## Level lowering at an undercoordinated zinc atom

**Model.** In an isolated cluster, one metal $s$ orbital of energy $E_s$ couples to $N$ oxygen $p$ orbitals of energy $E_p$, each directed along its bond. The orbitals are orthonormal, the oxygens do not couple to one another, and phases are chosen so that every metal–oxygen matrix element is $V>0$. We take $\Delta=E_s-E_p>0$, with both energies independent of coordination and occupation. Removing an oxygen deletes its orbital and, unless stated otherwise, leaves the other couplings unchanged.

The symmetric combination $N^{-1/2}\sum_i|p_i\rangle$ couples to $|s\rangle$ with strength $\sqrt N\,V$; the other $N-1$ combinations remain nonbonding at $E_p$. The upper root of $(E-E_s)(E-E_p)=NV^2$ is the antibonding level

$$E_N=\frac{E_s+E_p}{2}+R_N,\qquad R_N=\sqrt{\frac{\Delta^2}{4}+NV^2}.$$

Losing $q$ oxygens, with $0<q<N$, lowers it by

$$\delta=E_N-E_{N-q}=R_N-R_{N-q}=\frac{qV^2}{R_N+R_{N-q}}.\tag{1}$$

With the bonding and nonbonding levels filled, the gap of the intact cluster extends from $E_p$ to $E_N$. Since $E_p<E_{N-q}<E_N$, the lowered level lies in this gap, at depth $\delta$ below its upper edge.

**Question.** A model Zn site loses one of four oxygens. The assumed parameters $\Delta=$ 4 eV and $V=$ 1.5 eV give $\delta=$ 327 meV. Predict the response of $\delta$ to each separate change:

- (a) $V$ increases by 10% in both the intact and the defective cluster.
- (b) $\Delta$ increases by 10%.
- (c) A second oxygen is lost.
- (d) The site starts with five oxygens and loses one.
- (e) After the loss, the three remaining couplings increase by 10%.

**Reasoning.** A larger $\Delta$ weakens the mixing, so each oxygen contributes less level repulsion and (b) reduces $\delta$. Differentiating Eq. (1) gives

$$\frac{\partial\ln\delta}{\partial\ln\Delta}=-\eta,\qquad \eta=\frac{\Delta^2}{4R_NR_{N-q}},\qquad 0<\eta<1.$$

Scaling $\Delta$ and $V$ together scales $\delta$ by the same factor, so the two logarithmic derivatives sum to one:

$$\frac{\partial\ln\delta}{\partial\ln V}=1+\eta.$$

Thus (a) increases $\delta$ faster than linearly but more slowly than quadratically. Here $\eta=$ 0.338.

Because $R_N$ is increasing and concave in $N$, each successive oxygen removed lowers the level more than the previous one. Hence (c) more than doubles $\delta$, while (d) reduces it. Treating the counts as continuous gives the slopes

$$\frac{\partial\delta}{\partial q}=\frac{V^2}{2R_{N-q}},\qquad \frac{\partial\delta}{\partial N}=-\frac{V^2\delta}{2R_NR_{N-q}}.$$

In (e), the stronger remaining couplings $V'$ push the defect level back up while $E_N$ stays fixed, so the depth decreases:

$$\delta'=R_N-\sqrt{\frac{\Delta^2}{4}+(N-q)V'^2},\qquad \left.\frac{\partial\delta'}{\partial\ln V'}\right|_{V'=V}=-\frac{(N-q)V^2}{R_{N-q}}.\tag{2}$$

**Calculation.** Each linear estimate is the initial slope times the step, taken as the fractional step for logarithmic slopes. The last two columns follow from Eq. (1), or from Eq. (2) for (e).

| Change | Linear estimate (meV) | Calculated change (meV) | New depth (meV) |
|---|---|---|---|
| (a) larger $V$ | +43.7 | +43.7 | 370.6 |
| (b) larger $\Delta$ | -11.1 | -11.0 | 315.8 |
| (c) $q=2$ | +343.1 | +363.2 | 690.1 |
| (d) $N=5$ | -31.1 | -27.3 | 299.6 |
| (e) larger $V'$ | -205.9 | -209.5 | 117.4 |

All five predicted signs hold. The same strengthening acts oppositely in (a) and (e), because only in (a) does the reference level $E_N$ rise too. By Eq. (2), the depth vanishes at

$$\frac{V'}{V}=\sqrt{\frac{N}{N-q}},$$

independently of $\Delta$. For the model Zn site, strengthening the three remaining couplings by more than 15.5% therefore pushes the level out of the gap.

The depth rises steadily in (a), falls only slightly in (b), and drops steeply in (e), where it crosses zero at an increase of 15.5%; a negative depth means that the level lies above $E_N$. The curves show Eqs. (1) and (2) against the size of each separate increase, for the loss of one of four oxygens, starting from $\Delta=$ 4 eV and $V=$ 1.5 eV.

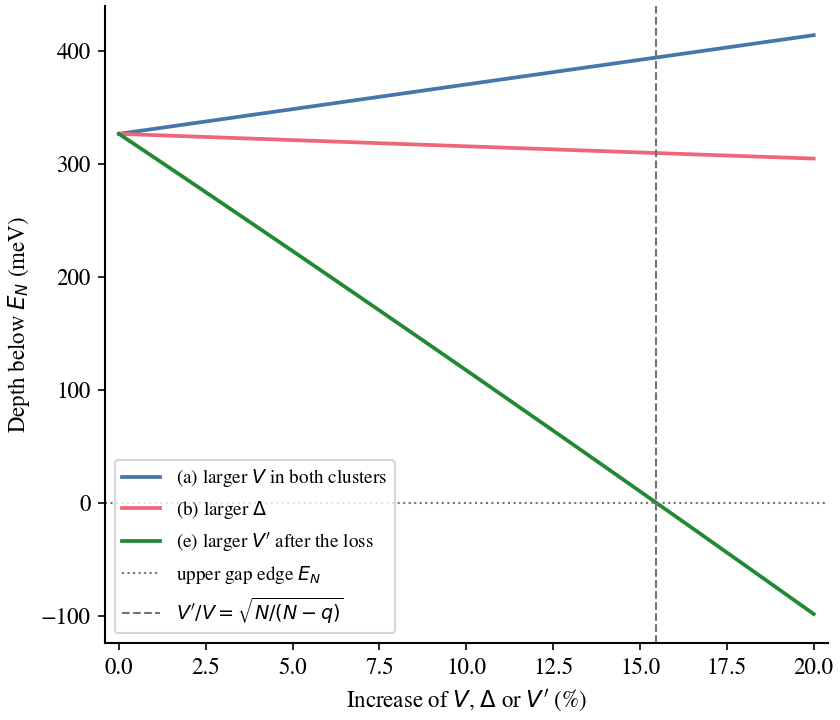

